# Cubic magnetostriction and the strain relaxation of $K_1$

A cubic ferromagnet changes shape when its magnetisation turns, and this change of shape alters its anisotropy constant $K_1$. The problems below derive both effects from one energy density and then apply them to a model of bcc iron.

**Conventions**

- The unit vector $a=(a_1,a_2,a_3)$ is the magnetisation direction and the unit vector $b$ is the direction along which length is measured. Both refer to the cube axes.
- Strains are small and uniform, and are counted from a fixed cubic reference lattice. Normal strains are $e_{ii}=\partial u_i/\partial x_i$. Shears are engineering shears, $e_{ij}=\partial u_i/\partial x_j+\partial u_j/\partial x_i$ for $i<j$.
- The magnetisation is uniform, no stress is applied, and the elastic constants do not depend on $a$.
- $S=\sum_{i<j}a_i^2a_j^2$, and the anisotropy energy density is $K_1S$ plus a constant.

The strain-dependent energy density is $E=E_{\rm el}+E_{\rm me}$, with

$$E_{\rm el}=\tfrac12c_{11}\sum_i e_{ii}^2+c_{12}\sum_{i<j}e_{ii}e_{jj}+\tfrac12c_{44}\sum_{i<j}e_{ij}^2,$$

$$E_{\rm me}=B_1\sum_i e_{ii}\left(a_i^2-\tfrac13\right)+B_2\sum_{i<j}e_{ij}a_ia_j .$$

The stability conditions $c_{11}-c_{12}>0$, $c_{11}+2c_{12}>0$ and $c_{44}>0$ make $E_{\rm el}$ positive definite, so $E$ has a single minimum for each $a$.

## Problem 1: the equilibrium strain

Find the strain that minimises $E$ at fixed $a$.

**Solution.** Each shear appears in its own equation, $c_{44}e_{ij}+B_2a_ia_j=0$, so

$$e_{ij}=-\frac{B_2}{c_{44}}\,a_ia_j .$$

For the normal strains, let $t=e_{11}+e_{22}+e_{33}$. Setting $\partial E/\partial e_{ii}=0$ gives

$$(c_{11}-c_{12})e_{ii}+c_{12}t+B_1\left(a_i^2-\tfrac13\right)=0 .$$

Add the three equations. Because $\sum_i a_i^2=1$, the magnetic terms cancel and $(c_{11}+2c_{12})t=0$. Hence $t=0$, and

$$e_{ii}=-\frac{B_1}{c_{11}-c_{12}}\left(a_i^2-\tfrac13\right).$$

## Problem 2: the length change

Express the relative length change along $b$ through two constants: $\lambda_{100}$, the value for $a\parallel b\parallel[100]$, and $\lambda_{111}$, the value for $a\parallel b\parallel[111]$.

**Solution.** For small strain, $\delta l/l=\sum_i e_{ii}b_i^2+\sum_{i<j}e_{ij}b_ib_j$. Inserting Problem 1 and using $\sum_i b_i^2=1$ gives

$$\frac{\delta l}{l}=-\frac{B_1}{c_{11}-c_{12}}\left(\sum_i a_i^2b_i^2-\tfrac13\right)-\frac{B_2}{c_{44}}\sum_{i<j}a_ia_jb_ib_j .$$

For $a=b=[100]$ the first bracket is $2/3$ and the second sum vanishes. For $a=b=[111]$ the bracket vanishes and the second sum is $3\times\frac19=\frac13$. Therefore

$$\lambda_{100}=-\frac{2B_1}{3(c_{11}-c_{12})},\qquad \lambda_{111}=-\frac{B_2}{3c_{44}},$$

and the length change becomes

$$\boxed{\frac{\delta l}{l}=\tfrac32\lambda_{100}\left(\sum_i a_i^2b_i^2-\tfrac13\right)+3\lambda_{111}\sum_{i<j}a_ia_jb_ib_j}$$

## Problem 3: other directions

(a) Find $\lambda_{110}$, the length change for $a\parallel b\parallel[110]$. (b) By how much does the length along $[111]$ change when $a$ turns from $[1\bar10]$ to $[111]$?

**Solution.** (a) Here $\sum_i a_i^2b_i^2=\frac12$ and $\sum_{i<j}a_ia_jb_ib_j=\frac14$, so

$$\lambda_{110}=\tfrac14\lambda_{100}+\tfrac34\lambda_{111}.$$

(b) For $a\parallel[1\bar10]$ and $b\parallel[111]$, the first sum is $\frac13$ and the second is $-\frac16$. The length change is then $-\frac12\lambda_{111}$. In the final state it is $\lambda_{111}$, so the turn changes the relative length by $\frac32\lambda_{111}$.

## Problem 4: from clamped to free $K_1$

In a clamped crystal all strains are held at zero. In a free crystal they follow $a$ as in Problem 1. Find the difference of the two anisotropy constants.

**Solution.** At zero strain $E=0$, so the clamped crystal has the anisotropy energy $K_1^{\rm clamped}S$. Relaxation adds the minimum of $E$.

$E_{\rm el}$ is quadratic in the strains and $E_{\rm me}$ is linear. Multiplying each equilibrium equation by its strain and adding them gives $2E_{\rm el}+E_{\rm me}=0$. Hence $E_{\min}=\frac12E_{\rm me}$, or

$$E_{\min}=-\frac{B_1^2}{2(c_{11}-c_{12})}\sum_i\left(a_i^2-\tfrac13\right)^2-\frac{B_2^2}{2c_{44}}S .$$

Squaring $\sum_i a_i^2=1$ gives $\sum_i a_i^4=1-2S$, so $\sum_i(a_i^2-\frac13)^2=\frac23-2S$. Then

$$E_{\min}=-\frac{B_1^2}{3(c_{11}-c_{12})}+\left[\frac{B_1^2}{c_{11}-c_{12}}-\frac{B_2^2}{2c_{44}}\right]S .$$

The square bracket is the change of $K_1$. With $B_1=-\frac32(c_{11}-c_{12})\lambda_{100}$ and $B_2=-3c_{44}\lambda_{111}$,

$$\boxed{K_1^{\rm free}-K_1^{\rm clamped}=\tfrac94\left[(c_{11}-c_{12})\lambda_{100}^2-2c_{44}\lambda_{111}^2\right]}$$

The two terms have opposite signs for a simple reason. Relaxation lowers the energy by $B_1^2/[3(c_{11}-c_{12})]$ for $a\parallel[100]$, where $S=0$, and by $B_2^2/(6c_{44})$ for $a\parallel[111]$, where $S=\frac13$. The first gain raises $K_1$ and the second lowers it.

## Problem 5: the coupling without the $-\frac13$

Suppose the first coupling term is written as $B_1\sum_i e_{ii}a_i^2$. What changes?

**Solution.** The extra energy is $\frac13B_1t$, which pulls equally on the three normal strains. The equilibrium equations are linear, so each $e_{ii}$ gains the same amount $e_0$, with $(c_{11}+2c_{12})e_0=-\frac13B_1$:

$$e_0=-\frac{B_1}{3(c_{11}+2c_{12})}.$$

The length change gains $e_0$ for every $a$ and $b$. The boxed formula of Problem 2 then describes $\delta l/l-e_0$, the length change counted from the uniformly strained cubic lattice.

The minimum energy is again half the coupling energy. The strains of Problem 1 have zero trace, so the minimum shifts by $\frac12B_1e_0=-B_1^2/[6(c_{11}+2c_{12})]$. This shift does not depend on $a$, and the difference of the $K_1$ values is unchanged.

## Problem 6: bcc iron with $\lambda_{100}>0$ and $\lambda_{111}<0$

Take the compiled elastic constants of bcc Fe at 300 K (listed by Sha 2006): $c_{11}=$ 232.2 GPa, $c_{12}=$ 135.6 GPa and $c_{44}=$ 117 GPa. The model crystal has the assumed magnetostriction constants $\lambda_{100}=$ 20 ppm and $\lambda_{111}=$ −20 ppm, and an assumed clamped constant $K_1^{\rm clamped}=$ 50 kJ/m³. Find the coupling constants, the shape change, the shift of $K_1$ and the easy axes of the free crystal.

**Solution.** The elastic constants meet the three stability conditions, so the results above apply.

*Coupling constants.* Inverting the relations of Problem 2 gives

- $B_1=-\frac32(c_{11}-c_{12})\lambda_{100}=$ −2.90 MPa,
- $B_2=-3c_{44}\lambda_{111}=$ 7.02 MPa.

Each coupling constant has the sign opposite to that of its magnetostriction constant.

*Shape change.* Problem 3 gives $\lambda_{110}=$ −10.0 ppm. Measured along its magnetisation, the model crystal lengthens for $[100]$ and shortens for $[110]$ and $[111]$.

*Shift of $K_1$.* The two contributions are

| Contribution | Value (J/m³) |
|---|---|
| normal strains, $\frac94(c_{11}-c_{12})\lambda_{100}^2$ | 86.9 |
| shears, $-\frac92c_{44}\lambda_{111}^2$ | −211 |
| $K_1^{\rm free}-K_1^{\rm clamped}$ | −124 |

The shear term wins, and relaxation lowers $K_1$. The energies of Problem 4 confirm the result: relaxation gains 29.0 J/m³ for $[100]$ and 70.2 J/m³ for $[111]$. Since $S$ differs by $\frac13$ between these directions, three times the difference of the gains reproduces the size of the shift.

*Easy axes.* The free constant is $K_1^{\rm free}=$ 49.88 kJ/m³. It is positive, so $K_1S$ is smallest at $S=0$, and the easy axes of the model remain the $\langle100\rangle$ directions.

*When does the shift change sign?* Setting the boxed difference of Problem 4 to zero gives

$$\left|\frac{\lambda_{111}}{\lambda_{100}}\right|=\sqrt{\frac{c_{11}-c_{12}}{2c_{44}}}.$$

With the compiled elastic constants this ratio is 0.643. Above it relaxation lowers $K_1$, and below it relaxation raises $K_1$. The signs of $\lambda_{100}$ and $\lambda_{111}$ do not enter, because both constants appear squared. The model has equal magnitudes, a ratio of 1, and therefore lies on the lowering side.

For which values of $\lambda_{111}$ does relaxation raise $K_1$, and for which does it lower it? The plot shows $K_1^{\rm free}-K_1^{\rm clamped}$ against $\lambda_{111}$, with $\lambda_{100}=$ 20 ppm and the compiled elastic constants held fixed. The shift is positive between the two zeros at $\lambda_{111}=\pm$12.9 ppm and negative outside them, where the model value of −20 ppm lies.

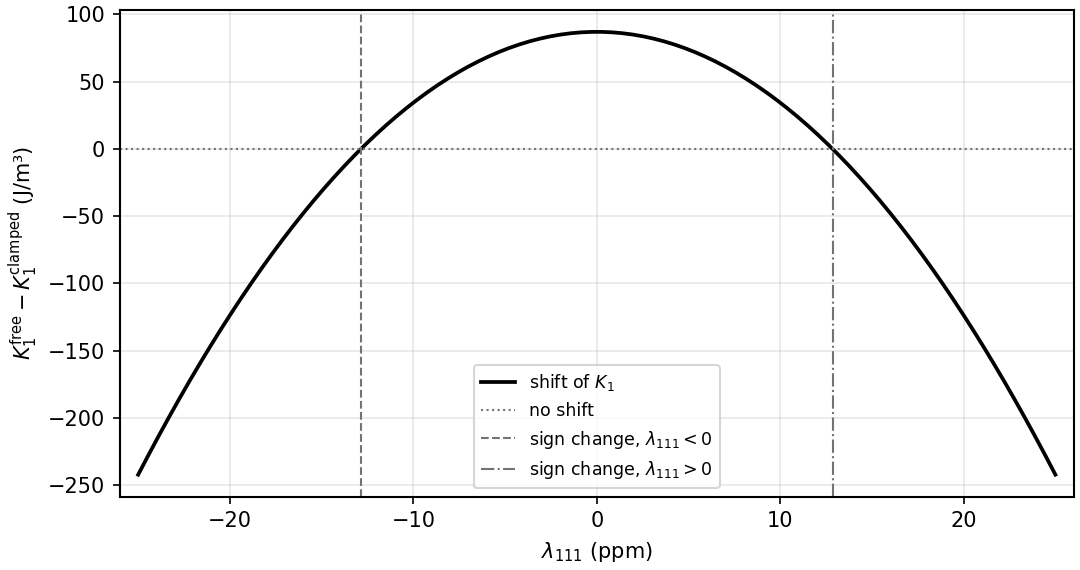

